A sparse Gaussian process replaces a pair energy by an expansion on a few fixed inducing points, here fitted to 40 trimer energies computed from a model Morse curve. Its projected-process (PP) variance is a sum of two independent parts:

$$\sigma_{\rm PP}^2=\sigma_{\rm SoR}^2+(k_{**}-Q_{**}).$$

The first part, the whole variance in the subset-of-regressors (SoR) form, is the uncertainty of the fitted coefficients. The second is the part of the prior variance $k_{**}$ that the inducing points cannot represent; $Q_{**}$ is the part they can. Both forms predict the same energy.

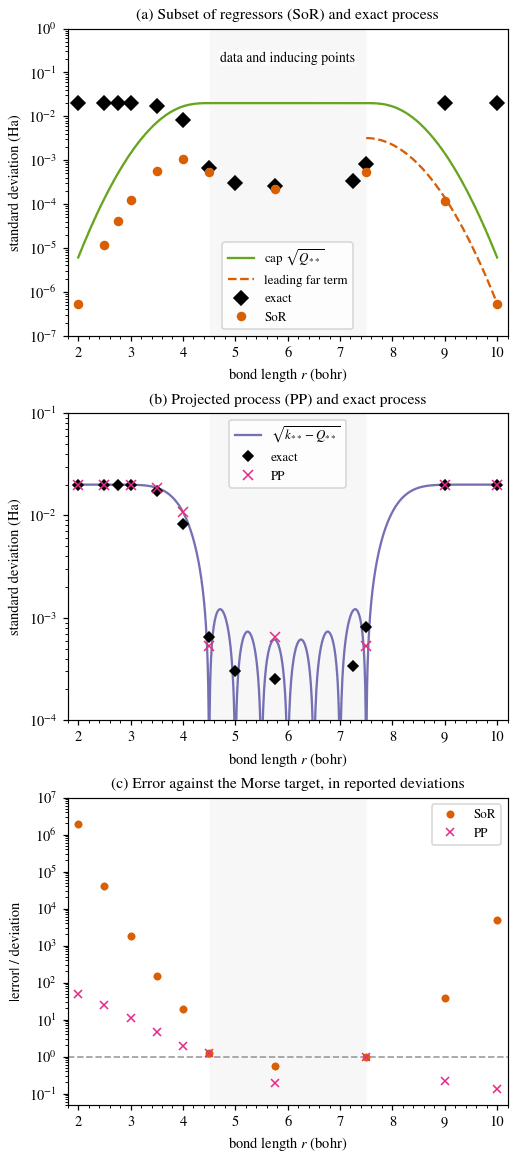

**Exercise**

(a) Suppose that further reference energies made the coefficient uncertainty vanish, with the inducing points and kernel unchanged. By what percentage would the PP standard deviation shrink at 4.5, 5.75 and 4.0 bohr?

(b) At 3 bohr, rank three energies in hartree: the coefficient deviation, the unrepresented deviation and the actual error of the fit. Does the ranking survive at 9 bohr?

**Solution**

(a) Take $\sigma_{\rm SoR}$ from the orange dots in panel (a) and the unrepresented deviation from the blue curve in panel (b). Deviations add in squares.

- **4.5 bohr:** the blue curve plunges through the bottom of the panel, because an inducing point sits here. Only coefficient uncertainty is left, so the shrinkage is 100%.
- **5.75 bohr:** the readings are about $2\times10^{-4}$ and $6\times10^{-4}$ Ha. The total is $\sqrt{2^2+6^2}\times10^{-4}=6.3\times10^{-4}$ Ha, and it would fall to $6\times10^{-4}$ Ha, a shrinkage of about 5%.
- **4.0 bohr:** the readings are about $1\times10^{-3}$ and $11\times10^{-3}$ Ha. The total is $\sqrt{1^2+11^2}\times10^{-3}=11.05\times10^{-3}$ Ha, so the shrinkage is about 0.4%.

The coefficient term thus makes up the whole PP error bar at the blue dips, but the unrepresented term dominates it at 5.75 bohr, even in the midst of the data. An inducing point placed there would remove that larger term.

(b) At 3 bohr the coefficient deviation is about $10^{-4}$ Ha and the unrepresented one $2\times10^{-2}$ Ha, which is also the PP deviation. Panel (c) gives the error in units of the reported deviation. The PP cross lies near 10, so the error is about $10\times0.02=0.2$ Ha. The SoR dot, near $2\times10^3$, confirms it: $2\times10^3\times10^{-4}=0.2$ Ha. Hence

$$\text{error}\gg\text{unrepresented}\gg\text{coefficient}.$$

At 9 bohr the two deviations are nearly unchanged, but the same products now give an error of only about 0.004 Ha. The first two places swap, and the coefficient term stays last.

The reason is the target. Outside the inducing points the fit returns towards zero. At long range the Morse energy does too, while at short range it climbs a repulsive wall that the prior does not contain. The PP deviation has the scale of the prior on both sides; the coefficient term is negligible on both.